Retrograde solidus maximum: a two-phase model with one level per atom and phase

Question. A solvent A takes up a little B in its crystal. On cooling from the melting point of A, the solidus x_s(T) first moves to larger B content. Where does it turn back, and does the turning point survive in the phase diagram?

Conventions. x_s and x_l are the mole fractions of B in the A-rich crystal and in the liquid that coexist at temperature T. K = x_s/x_l is the partition coefficient. Tm is the melting temperature of pure A, ΔH_A its molar heat of fusion, and β = 1/(k_B T). I call the solidus retrograde if x_s decreases on cooling in some interval above the eutectic temperature T_E.

1. The general statement

Premises: ideal liquid, nearly pure crystal (1 − x_s replaced by 1), constant ΔH_A, and K = K₀ exp(−Q/RT) with constant K₀ and Q > 0. Equality of the chemical potential of A gives

ln(1 − x_l) = −(ΔH_A/R)(1/T − 1/Tm).

Differentiating,

d ln x_l/dT = −(ΔH_A/RT²)(1 − x_l)/x_l,
d ln K/dT = Q/RT².

Since ln x_s = ln K + ln x_l, the solidus is stationary where the two slopes cancel:

x_l/(1 − x_l) = ΔH_A/Q.   (1)

I want a model small enough to solve without the nearly-pure premise, to see what that premise does to (1).

2. The model

The arrangement is that of Au in Si: A is a semiconductor, B a metal solute. All energies and state counts below are assumed round values, so the numbers belong to the model and not to Au–Si.

Each atom has one level in each phase:

A in the crystal: energy 0, 1 state.
A in the liquid: energy ε, g states.
B in the A crystal: energy w, 1 state.
B in the liquid: energy 0, g_B states.

The zeros of energy for A and B are independent because atoms are conserved. In both phases A and B mix at random with no further interaction, and I drop the pressure–volume term. With Stirling's formula the chemical potentials per atom are

liquid: μ_A = ε − k_B T ln g + k_B T ln(1 − x_l), μ_B = −k_B T ln g_B + k_B T ln x_l,
crystal: μ_A = k_B T ln(1 − x_s), μ_B = w + k_B T ln x_s.

Pure A melts at Tm = ε/(k_B ln g). Per mole, ΔH_A = N_A ε and Q = N_A w, with N_A the Avogadro constant. Equal potentials give two linear equations,

1 − x_s = K_A (1 − x_l), K_A = exp(βε)/g,
x_s = K x_l, K = exp(−βw)/g_B,

with the solution

x_l = (K_A − 1)/(K_A − K), x_s = K (K_A − 1)/(K_A − K).   (2)

For T < Tm, w > 0 and g_B ≥ 1 I have K_A > 1 > K, so both fractions lie between 0 and 1.

3. The maximum without the nearly-pure premise

Differentiating (2) with dK_A/dβ = εK_A and dK/dβ = −wK, I get

d ln x_s/dβ = [K_A/(K_A − K)] · [ε(1 − x_l)/x_l − w].   (3)

The first factor is positive, so the solidus is stationary where x_l/(1 − x_l) = ε/w. This is (1) again, now with the B content of the crystal kept in full. The nearly-pure premise sets the first factor to 1 and leaves the zero of the second factor, as a condition on x_l, untouched.

Is it a maximum, and is there one? Near Tm, x_l → 0 and the second bracket is large and positive. For T → 0, x_l → 1 and it tends to −w. At any zero x_s is stationary, so d ln x_l/dβ = −d ln K/dβ = w > 0: x_l is growing on cooling and the bracket passes from positive to negative. Two successive zeros cannot both do that. There is one zero, and it is a maximum of x_s.

The condition also reads w x_l = ε(1 − x_l). Moving B from liquid to crystal costs w, moving A releases ε. At the maximum, transferring atoms in the proportions of the liquid into the crystal costs no net energy.

The temperature follows by putting x_l = ε/(ε + w) into (2):

w K_A + ε K = w + ε.   (4)

Here the nearly-pure premise does matter. Dropping K gives K_A = 1 + ε/w, that is

1/T = 1/Tm + (k_B/ε) ln(1 + ε/w).   (5)

The term εK in (4) makes K_A smaller than this, so the maximum of the full model lies at a higher temperature than (5) says.

4. The case w = ε in closed form

With w = ε and y = exp(ε/k_B T), equation (2) becomes

x_s = (y − g)/(g_B y² − g), x_l = g_B y x_s.

Setting dx_s/dy = 0 gives y² − 2gy + g/g_B = 0. The root with y > g, which means T < Tm, is

y* = g(1 + s), s = √(1 − 1/(g g_B)),

and therefore

x_l* = 1/2, x_s* = (1 − s)/2, T* = ε/(k_B ln y*).

Equation (1) with ΔH_A = Q also demands x_l = 1/2.

Numbers. I assume ε = w = 0.3 eV, g = 10 and g_B = 3. Then:

Tm = 1511.9 K
T* = 1165.4 K
x_s* = 0.00840
T from (5) = 1162.1 K

The nearly-pure formula places the maximum 3.3 K too low, while the liquid composition there is 1/2 in both treatments.

5. Does the maximum lie above the eutectic?

I add a crystal of pure B, with one state of assumed energy −ε_B per atom. It coexists with liquid of composition

x_l = g_B exp(−ε_B/k_B T),   (6)

and liquid with less B than this is stable against it. For w = ε the A liquidus from (2) has

dx_l/dy = g g_B [g_B y² − 2y + g]/(g_B y² − g)²,

where the bracket equals g_B(y − 1/g_B)² + g − 1/g_B, positive for g > 1 and g_B ≥ 1. On cooling, x_l on the A liquidus rises while (6) falls, so they cross once, at T_E. The maximum lies above T_E if, at T*, the value 1/2 is still below (6):

ε_B < k_B T* ln(2g_B).   (7)

For my parameters the bound is 0.180 eV. I try one assumed value on each side.

Assumed ε_B = 0.1 eV: T_E = 883.5 K, below T*. The solidus turns back at x_s* and has come down to x_s = 0.00523 at the eutectic. It is retrograde.

Assumed ε_B = 0.2 eV: T_E = 1210.5 K, above T*. The A-rich solidus ends before its maximum, and x_s increases all the way down to T_E. It is not retrograde.

The two cases share the same formula for x_s(T). They differ in where the eutectic cuts it off.

Temperature T runs along the horizontal axis, and the curve is x_s from (2) for w = ε = 0.3 eV, g = 10 and g_B = 3, with vertical lines at T_E for the two values of ε_B. Followed from right to left, as on cooling, the solidus passes its maximum before it reaches the line for ε_B = 0.1 eV, but meets the line for ε_B = 0.2 eV while still rising. To the left of each line the curve is only the continuation of (2) below that eutectic.

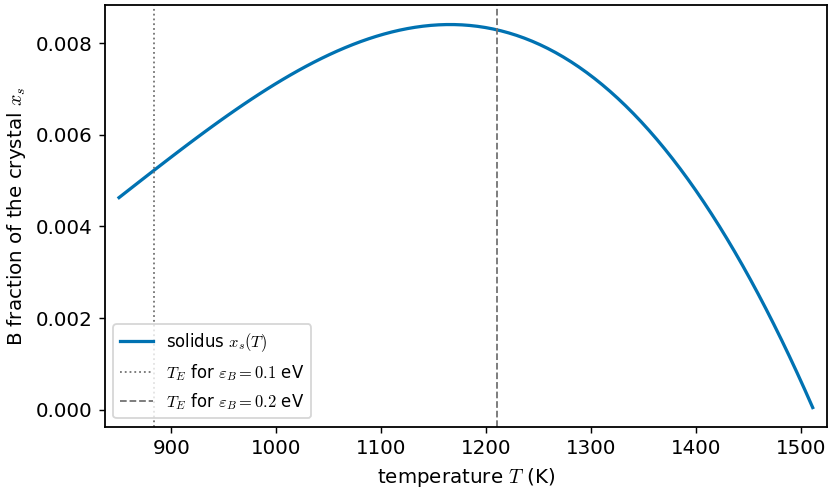

6. What the retrograde case does to an alloy

Take ε_B = 0.1 eV and an alloy with overall B fraction x₀ = 0.007, which lies between the eutectic and the maximum values of x_s. Solving x_s = x₀ gives a quadratic with two roots,

y = [1 ± √(1 − 4 g g_B x₀(1 − x₀))]/(2 g_B x₀),

hence two solidus temperatures, 1315.2 K and 991.3 K, both above T_E. On slow cooling in equilibrium the alloy becomes fully crystalline at the upper one. At the lower one liquid appears again. By the lever rule the liquid fraction, just before the eutectic reaction starts, has grown to

(x₀ − x_s)/(x_l − x_s) = 0.00221, taken at T_E.

The square root vanishes when 4x₀(1 − x₀) = 1/(g g_B), whose smaller root is x₀ = (1 − s)/2 = x_s*. The two solidus temperatures then merge at T*, as they should at a maximum.

7. The dilute-liquid formula

For w ≫ ε the liquid at the maximum is dilute, since x_l* = ε/(ε + w). Near Tm the nearly-pure liquidus is a straight line, x_l = (Tm − T)/m with m = k_B Tm²/ε. Then d ln x_l/dT = −1/(Tm − T), and balancing this against d ln K/dT = w/(k_B T²) gives

Tm − T = k_B T²/w = RT²/Q.   (8)

The slope m has dropped out. Solved for T,

T = (w/2k_B)[√(1 + 4k_B Tm/w) − 1].

Expanding (5) for large w gives Tm − T = k_B Tm²/w to first order in 1/w, the same leading term as (8).

To compare, I keep ε, g and g_B and raise the assumed w. T* is the root of (4), T₈ the result of (8).

w = 0.3 eV: x_l* = 0.500, x_s* = 0.00840, T* = 1165.4 K, T₈ = 1139.2 K
w = 0.6 eV: x_l* = 0.333, x_s* = 4.94 × 10⁻⁴, T* = 1285.8 K, T₈ = 1277.5 K
w = 1.2 eV: x_l* = 0.200, x_s* = 2.73 × 10⁻⁶, T* = 1378.4 K, T₈ = 1376.0 K
w = 2.4 eV: x_l* = 0.111, x_s* = 1.44 × 10⁻¹⁰, T* = 1438.4 K, T₈ = 1437.7 K

In these four cases T₈ lies below T*, and the gap shrinks from 26 K to 0.64 K as the liquid at the maximum becomes more dilute.

8. Result

Within the model, with ideal mixing in both phases and constant ε and w > 0, the solidus has its maximum where x_l/(1 − x_l) = ΔH_A/Q, whether or not the crystal is nearly pure. The nearly-pure premise enters the temperature of the maximum through (5), and the straight dilute liquidus turns the temperature condition into Tm − T = RT²/Q. The solidus is retrograde when this maximum lies above the eutectic, which for w = ε is the inequality (7).